# One gate oxide, two tunnelling masses

A parabolic fit to tunnelling data can return two masses for one oxide, because direct and Fowler–Nordheim (FN) tunnelling sample different depths of its gap. A model with two basis functions shows this in closed form.

## Premises and conventions

Let $\varepsilon$ be the depth of the electron energy below the local oxide conduction-band edge. The barrier at the injecting interface is $\phi$, the oxide gap is $E_g$, and $0<\phi<E_g$. The symbol $q$ denotes the positive elementary charge.

The electron has one emission energy and no transverse wavevector. Tunnelling is elastic, the oxide field $F$ is uniform, and there is no image-force lowering. In both fits $\phi$ is known and the mass is the fitted quantity.

The numerical example is a model gate oxide with an assumed barrier of 3.1 eV, an assumed gap of 9 eV and an assumed band-edge mass of 0.5 $m_e$, where $m_e$ is the free-electron mass. The ratio $s=\phi/E_g$ is then 0.344.

## The two-band model

Take one conduction and one valence basis function, with their band edges at $0$ and $-E_g$. A real coupling $P$ gives

$$
H(k)=\begin{pmatrix}0&Pk\\Pk&-E_g\end{pmatrix}.
$$

The upper band is

$$
E(k)=\frac{-E_g+\sqrt{E_g^2+4P^2k^2}}{2}.
$$

Near $k=0$ this is $P^2k^2/E_g$. Equating it to $\hbar^2k^2/(2m)$ defines the band-edge mass $m$ and gives $P^2=\hbar^2E_g/(2m)$.

Inside the gap, set $E=-\varepsilon$ and $k=i\kappa$. The condition $\det(H-E)=0$ becomes

$$
\varepsilon(\varepsilon-E_g)+P^2\kappa^2=0,
$$

and therefore

$$
\frac{\hbar^2\kappa^2}{2m}=\varepsilon\left(1-\frac{\varepsilon}{E_g}\right).
$$

This is the Franz dispersion. A parabolic band would have $\hbar^2\kappa^2/(2m)=\varepsilon$. The mass that makes the parabolic formula reproduce $\kappa$ at one depth is thus

$$
m_{\rm loc}(\varepsilon)=\frac{\hbar^2\kappa^2}{2\varepsilon}
=m\left(1-\frac{\varepsilon}{E_g}\right).
$$

It falls linearly with depth. What remains is to find which depths each measurement samples.

## Regime 1: low-bias direct tunnelling

In the limit of zero oxide voltage, the depth equals $\phi$ throughout the oxide. For thickness $d$, write the transmission as $T=C e^{-2\kappa(\phi)d}$, with $C$ independent of $d$. The slope of $\ln T$ against $d$ is $-2\kappa(\phi)$.

The parabolic fit sets $\kappa(\phi)=\sqrt{2m_{\rm D}\phi}/\hbar$, where $m_{\rm D}$ is the apparent direct-tunnelling mass. Hence

$$
m_{\rm D}=m_{\rm loc}(\phi)=m(1-s).
$$

No expansion in $s$ was made. For the model oxide, $\kappa(\phi)$ is 5.16 nm$^{-1}$ and $m_{\rm D}$ is 0.328 $m_e$.

## Regime 2: Fowler–Nordheim tunnelling

When $qFd\ge\phi$, the electron leaves the barrier inside the oxide or at its far interface. Its depth is $\varepsilon(x)=\phi-qFx$, which reaches zero at $x=\phi/(qF)$. To leading semiclassical order, the tunnelling exponent is

$$
2\int_0^{\phi/(qF)}\kappa\,dx
=\frac{2}{qF}\int_0^\phi\kappa(\varepsilon)\,d\varepsilon
=\frac{B}{F}.
$$

Take the current density as $J=A F^2e^{-B/F}$ with $A$ independent of field. A plot of $\ln(J/F^2)$ against $1/F$ then has slope $-B$.

For a parabolic band with apparent FN mass $m_{\rm FN}$,

$$
B=\frac{4\sqrt{2m_{\rm FN}}\,\phi^{3/2}}{3\hbar q}.
$$

For the two-band model, the substitution $u=\varepsilon/E_g$ gives

$$
B=\frac{2\sqrt{2m}\,E_g^{3/2}}{\hbar q}\,K(s),\qquad
K(s)=\int_0^s\sqrt{u(1-u)}\,du.
$$

With $u=\sin^2\theta$, the integral is

$$
K(s)=\frac14\left[\arcsin\sqrt{s}-(1-2s)\sqrt{s(1-s)}\right].
$$

Equating the two expressions for $B$ yields

$$
\frac{m_{\rm FN}}{m}=\left[\frac{3K(s)}{2s^{3/2}}\right]^2.
$$

For the model oxide, $B$ is 23.4 V/nm and $m_{\rm FN}$ is 0.395 $m_e$.

## Where the factor 3/5 comes from

Dividing the Franz integral by the parabolic one turns the result into an average:

$$
\sqrt{\frac{m_{\rm FN}}{m}}
=\left\langle\sqrt{1-\frac{\varepsilon}{E_g}}\right\rangle,
\qquad
\langle f\rangle=\frac{3}{2\phi^{3/2}}\int_0^\phi f(\varepsilon)\sqrt{\varepsilon}\,d\varepsilon.
$$

The mean depth under this weight is

$$
\langle\varepsilon\rangle=\frac{3}{2\phi^{3/2}}\cdot\frac{2}{5}\phi^{5/2}=\frac35\phi.
$$

Expanding the square root inside the average gives $\sqrt{m_{\rm FN}/m}=1-3s/10+O(s^2)$. Squaring then gives the general first-order statement:

$$
m_{\rm FN}=m\left[1-\frac{3\phi}{5E_g}\right]+O(ms^2).
$$

To this order, the FN fit reads the local mass at depth $3\phi/5$, while the direct fit reads it at depth $\phi$.

The barrier-to-gap ratio $s$ is the only parameter varied in the plot of the apparent masses, which are given in units of the band-edge mass $m$. The direct and FN masses separate as $s$ grows, and the FN closed form gradually drops below its first-order line. At the model oxide's $s=$ 0.344, marked by the vertical line, the closed form and the first-order line still nearly coincide.

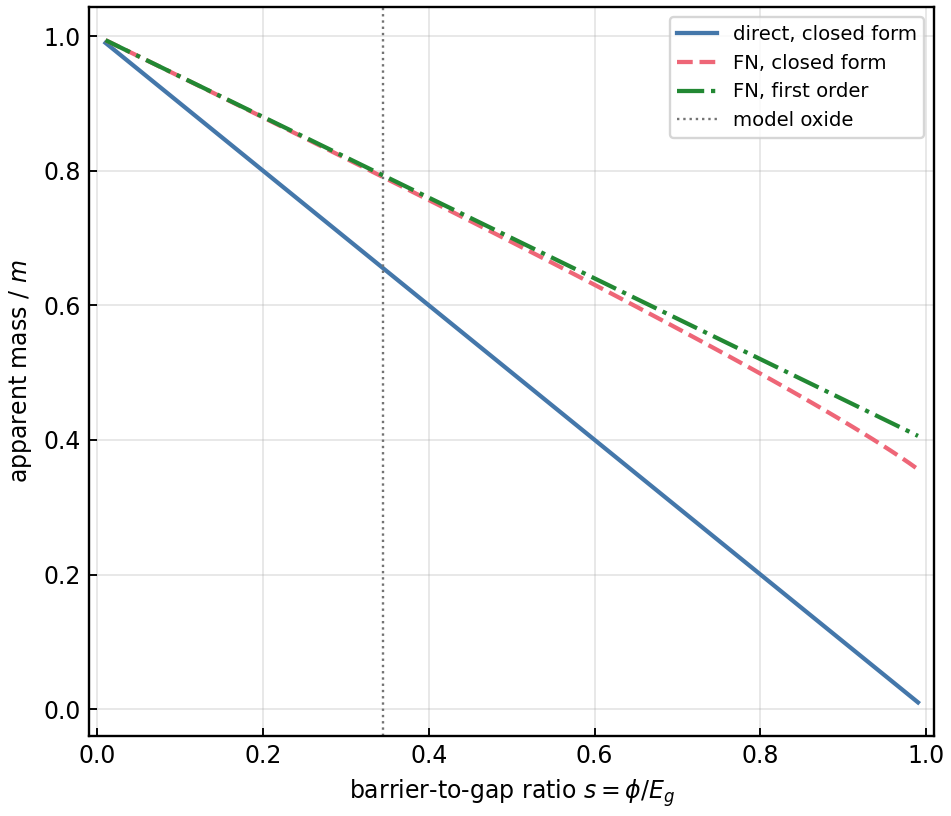

The average also bounds the closed form. The local mass exceeds $m_{\rm loc}(\phi)$ at every depth below $\phi$, and $\sqrt{1-\varepsilon/E_g}$ is strictly concave. Jensen's inequality therefore gives

$$
1-s<\frac{m_{\rm FN}}{m}<1-\frac{3s}{5}.
$$

| Fit to the model oxide | Apparent mass / $m$ | Apparent mass / $m_e$ |
|---|---:|---:|
| Direct, closed form | 0.6556 | 0.3278 |
| FN, closed form | 0.7908 | 0.3954 |
| FN, first order | 0.7933 | 0.3967 |

## Between the two regimes

Let the oxide voltage be $V$, with $0<qV\le\phi$. The barrier is now a trapezoid, and the sampled depths run from $\phi-qV$ to $\phi$. Suppose the parabolic mass is fitted to the tunnelling exponent at this voltage. The weight is still proportional to $\sqrt{\varepsilon}$, so the first-order mass is $m(1-\bar\varepsilon/E_g)$ with

$$
\bar\varepsilon=\frac35\,
\frac{\phi^{5/2}-(\phi-qV)^{5/2}}{\phi^{3/2}-(\phi-qV)^{3/2}}.
$$

This mean depth tends to $\phi$ as $V\to0$ and equals $3\phi/5$ at $qV=\phi$. At an oxide voltage of 1 V, the model oxide has $\bar\varepsilon/\phi$ equal to 0.844.

## Using the masses

**Do not transfer an apparent mass between regimes.** Since $m_{\rm D}<m_{\rm FN}$, inserting $m_{\rm D}$ into the parabolic FN formula makes $B$ too small. The exponential factor is then too large by

$$
\exp\left[\frac{B}{F}\left(1-\sqrt{\frac{m_{\rm D}}{m_{\rm FN}}}\right)\right].
$$

At 1 V/nm in a model oxide 6 nm thick, this factor is 8.16.

**Convert each fit to the band-edge mass.** Use

$$
m=\frac{m_{\rm D}}{1-s}
\qquad\text{and}\qquad
m=m_{\rm FN}\left[\frac{2s^{3/2}}{3K(s)}\right]^2.
$$

Under the stated premises, both conversions return the same $m$. The ratio $m_{\rm FN}/m_{\rm D}$ does not contain $m$. With $\phi$ and $E_g$ known, it therefore tests the model without a mass parameter; for the model oxide it equals 1.21.